# How far does viscosity scaling depend on the one-term velocity distribution?

For the repulsion $V=C/r^n$, with $C>0$ and $n>1$, viscosity grows as $T^{1/2+2/n}$. A short route to this law assumes a simple shape for the velocity distribution in a sheared gas. This guide finds where that assumption enters, replaces it by the next better one, and evaluates the change for a model of CH$_4$ in a deposition reactor.

**Premises.** The gas is dilute and has one species of structureless particles of mass $m$. Collisions are binary, elastic and classical, and the shear rate is small enough for a linear treatment.

## 1. From the potential to the collision integral

Let $E$ be the relative kinetic energy before a collision, $b$ the impact parameter and $\chi$ the deflection angle. With $u=b/r$,

$$\chi=\pi-2\int_0^{u_0}\frac{du}{\sqrt{1-u^2-\dfrac{C}{E}\left(\dfrac{u}{b}\right)^n}},$$

where $u_0$ is the positive zero of the radicand. Define $\beta$ by

$$b=\beta\left(\frac{nC}{2E}\right)^{1/n}.$$

The potential term becomes $(2/n)(u/\beta)^n$, so $\chi$ depends on $\beta$ and $n$ alone. The transport cross sections are therefore

$$Q_l=2\pi\int_0^\infty(1-\cos^l\chi)\,b\,db=2\pi A_l\left(\frac{nC}{2E}\right)^{2/n},$$

with $A_l=\int_0^\infty(1-\cos^l\chi)\,\beta\,d\beta$, a pure number for given $n$ and $l$.

The collision integral needed for viscosity is, with $E=kT g^2$ and $k$ the Boltzmann constant,

$$\Omega^{(2,2)}=\sqrt{\frac{kT}{\pi m}}\int_0^\infty e^{-g^2}g^7Q_2\,dg
=\sqrt{\frac{kT}{\pi m}}\;\pi A_2\left(\frac{nC}{2kT}\right)^{2/n}\Gamma\!\left(4-\frac2n\right).$$

It scales as $T^{1/2-2/n}$.

> **Pause and predict.** Nothing so far describes a sheared gas. What else must be known before $\Omega^{(2,2)}$ can be turned into a viscosity?

The missing item is the distortion of the velocity distribution by the shear.

## 2. Where the assumption enters

Take the flow $u_x=\gamma y$. Let $\mathbf c$ be the velocity relative to the flow, in units of $\sqrt{2kT/m}$, and let $F=\pi^{-3/2}e^{-c^2}$. Write the distribution as the local Maxwellian times $1-\gamma B(\mathbf c)$. To first order in $\gamma$, the Boltzmann equation becomes

$$N\,\mathcal L B=2c_xc_y,$$

where $N$ is the number density and

$$\mathcal L B=\int d^3c_1\,F(c_1)\int v_{\rm rel}\,\sigma\,d\omega\,(B+B_1-B'-B_1').$$

Here $\sigma\,d\omega$ is the differential cross section times the solid angle, $v_{\rm rel}$ is the relative speed, and primes mark velocities after the collision. With the inner product $(A,B)=\int F\,A\,B\,d^3c$, the shear stress gives

$$\eta=2NkT\,(c_xc_y,B).$$

The assumption is now made: **$B$ is a constant times $c_xc_y$.** It fixes how the distortion varies with speed.

To relax it, keep two functions:

$$\psi_0=c_xc_y,\qquad \psi_1=c_xc_y\left(\tfrac72-c^2\right),\qquad B=a_0\psi_0+a_1\psi_1.$$

They are orthogonal, and $(\psi_0,\psi_0)=1/4$. Require the equation to hold when projected on each retained function. With $M_{jk}=(\psi_j,\mathcal L\psi_k)$,

$$N(M_{00}a_0+M_{01}a_1)=\tfrac12,\qquad M_{01}a_0+M_{11}a_1=0,\qquad \eta=\tfrac12NkT\,a_0 .$$

One term gives $\eta_1=kT/(4M_{00})$. Two terms give

$$\eta_2=\frac{\eta_1}{1-\dfrac{M_{01}^2}{M_{00}M_{11}}}.$$

> **Pause and predict.** Can the second term lower the viscosity?

It cannot. The symmetries of elastic collisions give

$$M_{jk}=\tfrac14\left\langle\Delta\psi_j\,\Delta\psi_k\right\rangle,\qquad \Delta\psi=\psi+\psi_1^{\ast}-\psi'-\psi_1^{\ast\prime},$$

where the star marks the collision partner, and the bracket averages over both Maxwellians and integrates over $v_{\rm rel}\,\sigma\,d\omega$. This form is non-negative for $j=k$, and the Cauchy–Schwarz inequality gives $M_{01}^2\le M_{00}M_{11}$. Where the two-term system is invertible, $\eta_2\ge\eta_1$.

## 3. The three matrix elements

Put $\mathbf c=(\mathbf G+\mathbf g)/\sqrt2$ and $\mathbf c_1=(\mathbf G-\mathbf g)/\sqrt2$. The vectors $\mathbf G$ and $\mathbf g$ are independent, with the same Gaussian weights $e^{-G^2}$ and $e^{-g^2}$. A collision leaves $\mathbf G$ unchanged and turns $\mathbf g$ into $\mathbf g'$ of equal length.

**First function.** The sum over the two partners is $G_xG_y+g_xg_y$, so

$$\Delta\psi_0=D_{xy},\qquad D=\mathbf g\mathbf g^{\mathsf T}-\mathbf g'\mathbf g'^{\mathsf T}.$$

A joint rotation of $\mathbf g$ and $\mathbf g'$ changes no weight. Averaging over such rotations, and using that $D$ is symmetric and traceless,

$$\overline{D_{xy}^2}=\tfrac1{10}\operatorname{tr}D^2=\tfrac15g^4(1-\cos^2\chi).$$

Since $v_{\rm rel}=2\sqrt{kT/m}\,g$, this leads to $M_{00}=\tfrac25\Omega^{(2,2)}$ and

$$\eta_1=\frac{5kT}{8\,\Omega^{(2,2)}} .$$

This is the formula that the short route uses.

**Second function.** The same substitution gives

$$\Delta\psi_1=\left(\tfrac72-\tfrac{G^2+g^2}{2}\right)D_{xy}-X,\qquad X=\mathbf G^{\mathsf T}K\mathbf G,\qquad K=\tfrac12(PD+DP),$$

where $P$ has entries $P_{xy}=P_{yx}=1$ and zeros elsewhere.

> **Pause and predict.** $\Delta\psi_0$ does not contain $\mathbf G$. Which averages over $\mathbf G$ does $M_{01}$ then need?

It needs $\langle G^2\rangle=\tfrac32$ and $\langle X\rangle=\tfrac12\operatorname{tr}K=D_{xy}$. With $y=g^2$ from here on, the factor multiplying $D_{xy}^2$ in $M_{01}$ is

$$\tfrac72-\tfrac34-\tfrac y2-1=\tfrac74-\tfrac y2 .$$

For $M_{11}$, set $q=\tfrac72-\tfrac y2$. The Gaussian averages are

- $\left\langle(q-\tfrac12G^2)^2\right\rangle=q^2-\tfrac32q+\tfrac{15}{16}$;
- $\left\langle(q-\tfrac12G^2)X\right\rangle=(q-\tfrac54)D_{xy}$;
- $\langle X^2\rangle=\tfrac14\left[(\operatorname{tr}K)^2+2\operatorname{tr}K^2\right]$.

The rotational average gives $\overline{\operatorname{tr}K^2}=\tfrac{11}{30}\operatorname{tr}D^2=\tfrac{11}{3}\overline{D_{xy}^2}$. With $\operatorname{tr}K=2D_{xy}$, it follows that $\overline{\langle X^2\rangle}=\tfrac{17}{6}\overline{D_{xy}^2}$. The factor in $M_{11}$ is thus

$$q^2-\tfrac32q+\tfrac{15}{16}-2\left(q-\tfrac54\right)+\tfrac{17}{6}
=\tfrac{301}{48}-\tfrac74y+\tfrac14y^2 .$$

All three elements contain the same angular factor $1-\cos^2\chi$. They differ by polynomials in $y$.

## 4. The inverse-power law closes the calculation

The common weight is $e^{-y}y^3Q_2\,dy$. Since $Q_2\propto y^{-2/n}$, it is proportional to $e^{-y}y^{a-1}\,dy$ with $a=4-2/n$. Its averages are $\langle y\rangle=a$ and $\langle y^2\rangle=a(a+1)$, so

$$\frac{M_{01}}{M_{00}}=\frac74-\frac a2=-\frac{n-4}{4n},\qquad
\frac{M_{11}}{M_{00}}=\frac{205}{48}-\frac1n+\frac1{n^2}.$$

The number $A_2$ and the strength $C$ have cancelled. Insertion gives

$$\boxed{\frac{\eta_2}{\eta_1}=1+\frac{3(n-4)^2}{2n(101n-12)}}$$

> **Pause and predict.** For which $n$ does this correction vanish, and why?

It vanishes for $n=4$. There $v_{\rm rel}Q_2\propto g\,g^{-4/n}$ is independent of $g$. The shear distortion $\psi_0$ then has no coupling to $\psi_1$.

The correction to the shape of the distribution follows from $a_1/a_0=-M_{01}/M_{11}$:

$$B=a_0c_xc_y\left[1+\rho\left(\tfrac72-c^2\right)\right],\qquad
\rho=\frac{12n(n-4)}{205n^2-48n+48}.$$

For $n>4$, $\rho$ is positive. The bracket exceeds 1 for $c^2<7/2$ and falls below 1 for $c^2>7/2$. This sign fits the collision rate: $g^{1-4/n}$ grows with $g$, so faster relative motion relaxes the distortion more quickly.

## 5. What happens to the temperature exponent?

> **Pause and predict.** The prefactor has changed. Does the exponent $1/2+2/n$ change too?

Use $\beta$ in the collision operator. With $\epsilon$ the azimuth of the collision plane,

$$v_{\rm rel}\,b\,db\,d\epsilon
=2\sqrt{\frac{kT}{m}}\left(\frac{nC}{2kT}\right)^{2/n}g^{1-4/n}\,\beta\,d\beta\,d\epsilon .$$

All temperature dependence stands in front. Every matrix element is this prefactor times a pure number for given $n$. A truncation with any finite number of terms and an invertible matrix therefore gives

$$\eta=\text{(pure number)}\times\sqrt{mkT}\left(\frac{2kT}{nC}\right)^{2/n}\propto T^{1/2+2/n}.$$

The one-term assumption affects the size of the viscosity and leaves its exponent unchanged.

## 6. CH$_4$ in the deposition reactor

Model CH$_4$ by the structureless particles of the premises, with an assumed viscosity exponent of 0.84. Setting $1/2+2/n$ equal to this exponent gives

$$n=\frac{2}{\omega-1/2},$$

where $\omega$ is the viscosity exponent. The result is $n$ = 5.88.

> **Pause and predict.** This $n$ lies above 4. Will the correction be above or below 1 percent?

The boxed formula gives the following values for the model gas.

| Quantity | Value |
|---|---|
| Relative increase $\eta_2/\eta_1-1$ | 0.155 % |
| Shape coefficient $\rho$ | 0.0194 |
| Same increase in the hard-sphere limit $n\to\infty$ | 1.49 % |

The increase is below 1 percent. It is also smaller than in the hard-sphere limit, where the formula tends to $3/202$.

The plot below shows the relative increase $\eta_2/\eta_1-1$ from the boxed formula against the repulsion exponent $n$, with the model gas at $n$ = 5.88 and the hard-sphere limit marked. The curve touches zero at $n=4$ and then climbs slowly towards the hard-sphere limit. The model gas lies close to the zero, so its correction is small.

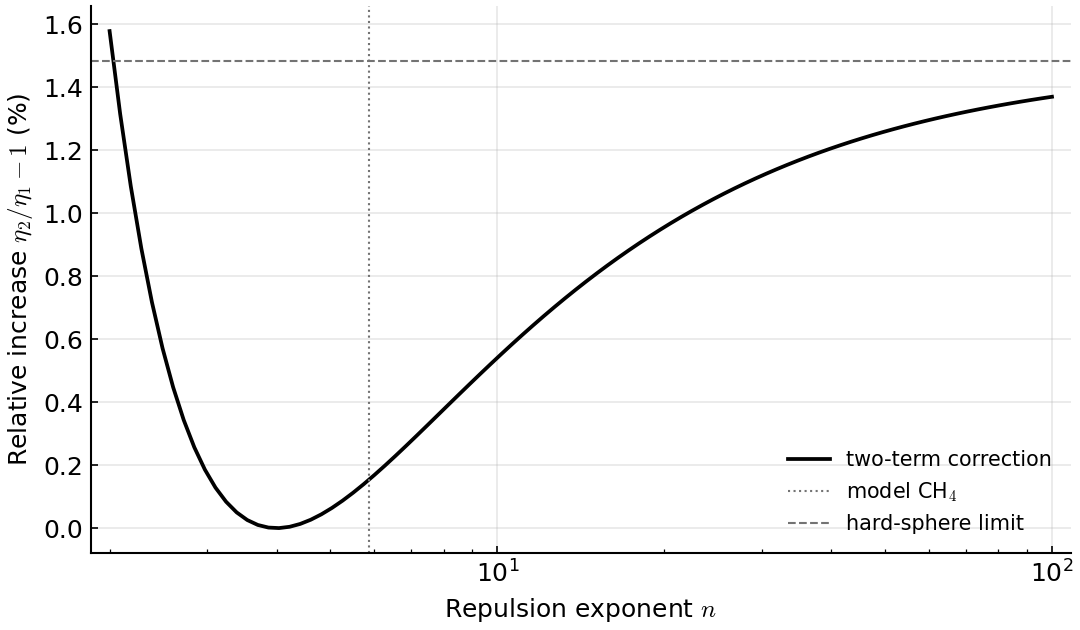

The increase can be restated as a temperature shift. At a gas temperature of 600 K, the one-term formula would have to be evaluated at a temperature higher by

$$\Delta T=T\left[\left(\frac{\eta_2}{\eta_1}\right)^{1/\omega}-1\right]$$

to return the two-term viscosity. This shift is 1.11 K.

Heating the gas from 300 K to 600 K multiplies the viscosity by 1.79. Both approximations give this same factor, because their ratio does not depend on temperature.

The strength $C$ does feel the assumption if it is inferred from a viscosity at known $n$ and $T$. Since $\eta\propto C^{-2/n}$, the two-term formula returns a value of $C$ larger by the factor $(\eta_2/\eta_1)^{n/2}$, an increase of 0.457 % for this model.